Dear colleague,

The first reading below of your $\Omega=1/2$ doubling is **wrong**: it uses case (a) pure precession although the spin–orbit constant exceeds the Σ–Π gap.

Half-integer $\Omega$ needs an odd electron count, so take a model Na$_2^+$ near its ion + atom($p_j$) limits: one $p$ electron ($l=1$, $\mathbf j=\mathbf l+\mathbf s$), closed-shell cores at fixed distance $r$, no charge exchange or hyperfine coupling. With angular momenta in units of $\hbar$,

$$H=A\,\mathbf l\cdot\mathbf s+\Delta\,|\Sigma\rangle\langle\Sigma|+B(\mathbf J-\mathbf j)^2,$$

where $\Delta=E_\Sigma-E_\Pi$ and $B=\hbar^2/(mr^2)$, with atomic mass 23 amu. I assume $A$ = 12 cm⁻¹, $\Delta$ = −2 cm⁻¹ and $r$ = 7 nm, so $B$ = 2.99 × 10⁻⁴ cm⁻¹.

Levels of parity $(-1)^{J-1/2}$ are $e$, the others $f$, and $P=p+2q$ is defined by $E_f-E_e=P(J+\tfrac12)$. Diagonalising $H$ at $J=1/2$ gives $P/B$ = −1.982 for the lower state. Let this be your fit.

**The wrong attempt.** Call the state $^2\Pi_{1/2}$ and apply pure precession:

$$p=-4AB/\Delta,\qquad q=-4B^2/\Delta.\tag{1}$$

With $a=A+2B$, this yields $\Delta=-4aB/P$ = +24.2 cm⁻¹, placing Σ above Π (wrong).

**The symptom.** Shrink the true gap tenfold. The fit becomes $P/B$ = −1.9998 and the inferred gap 24.0 cm⁻¹. It sticks near twice $A$ while the true gap collapses.

To see this sticking over a wider range, plot the gap that (1) infers from the fit against the true gap, with $A$ = 12 cm⁻¹ and $r$ = 7 nm held fixed. The inferred gap runs alongside the true one only for $\Delta\gg A$. As the true gap closes, the inferred one levels off near 24 cm⁻¹, then rises again for the negative $\Delta$ shown, so your case, $\Delta$ = −2 cm⁻¹, lies almost at the bottom of the curve, where the fit says little about the gap.

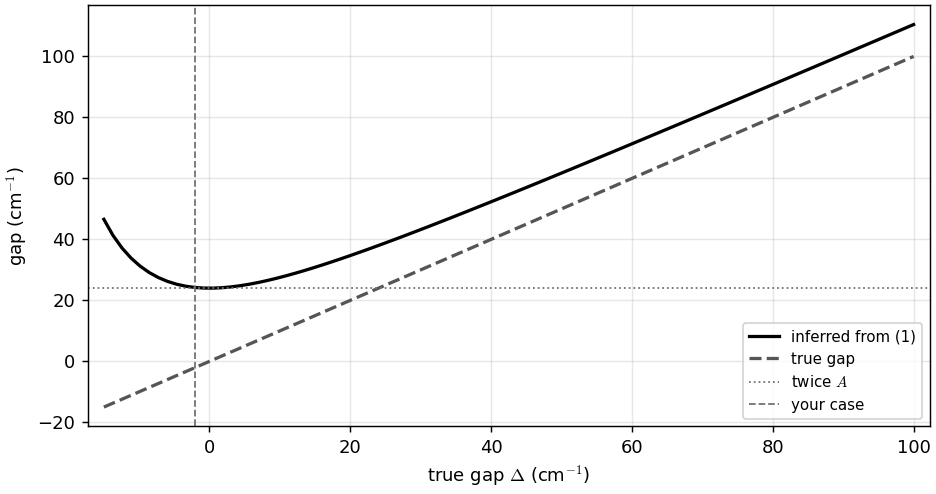

**The faulty line** is (1). It is the leading term in $a/\Delta$, whose magnitude here is 6.0.

**The mended derivation.** Start from good $j$, case (c): $H=T_\Omega+B(\mathbf J-\mathbf j)^2$, with electronic energies $T_\Omega$ whose spacings greatly exceed $BJ$. The Coriolis term $-2B(J_xj_x+J_yj_y)$ joins $\Omega=\pm1/2$ with element $-B(j+\tfrac12)(J+\tfrac12)$. Inversion takes $|j,\Omega\rangle$ to $(-1)^{l+J-j}|j,-\Omega\rangle$, so

$$E_f-E_e=(-1)^{l+j-1/2}\,2B(j+\tfrac12)(J+\tfrac12).\tag{2}$$

Thus $P=-2B$ for $p_{1/2}$ and $+4B$ for $p_{3/2}$. Joining higher $\pm\Omega$ takes $n$ Coriolis steps, where $n$ is twice $\Omega$, giving splittings proportional to $J^n$ for $J\gg\Omega$.

At $\Delta=0$ the $T_\Omega$ of each $j$ coincide and $\mathbf R=\mathbf J-\mathbf j$ gives rotational energies $BR(R+1)$: case (e). For $j=1/2$, $R=J\pm\tfrac12$ reproduces the $^2\Sigma$ pattern.

Now let $\Delta$ mix the two $j$ values. For $\Omega=1/2$, $|\Sigma\rangle=-\sqrt{1/3}\,|j=\tfrac12\rangle+\sqrt{2/3}\,|j=\tfrac32\rangle$. Since $B\mathbf j^2=2B\,\mathbf l\cdot\mathbf s+\text{const}$, the block without the Coriolis term is, up to a common shift,

$$\begin{pmatrix}-a+\Delta/3&-\sqrt2\,\Delta/3\\-\sqrt2\,\Delta/3&a/2+2\Delta/3\end{pmatrix}.$$

Its lower eigenvector $(\cos\varphi,\sin\varphi)$ has $\tan2\varphi=4\sqrt2\,\Delta/(9a+2\Delta)$. The Coriolis term is diagonal in $j$, so to first order in it

$$\frac PB=-2\cos^2\varphi+4\sin^2\varphi=1-\frac{9a+2\Delta}{\sqrt{9a^2+4a\Delta+4\Delta^2}}.\tag{3}$$

For $\Delta\gg a$ this recovers $-4a/\Delta$. For $|\Delta|\ll a$ it becomes $-2+\tfrac{1}{3}\left(\tfrac{4\Delta}{3a}\right)^2$, which explains the symptom.

**The size of the error.** In this model, (3) gives $P/B$ = −1.982, matching your fit, and (2) is off by 0.89%. The gap from (1) has the wrong sign and is 12.1 times too large in magnitude. Fed the true gap, (1) predicts $P/B$ = +24.0, outside the range $-2\le P/B\le4$ that (3) permits.

Your doubling has no term linear in $\Delta$. Take the gap instead from the $j=3/2$ pair, where $T_{1/2}-T_{3/2}=2\Delta/3$ to first order in $\Delta/A$.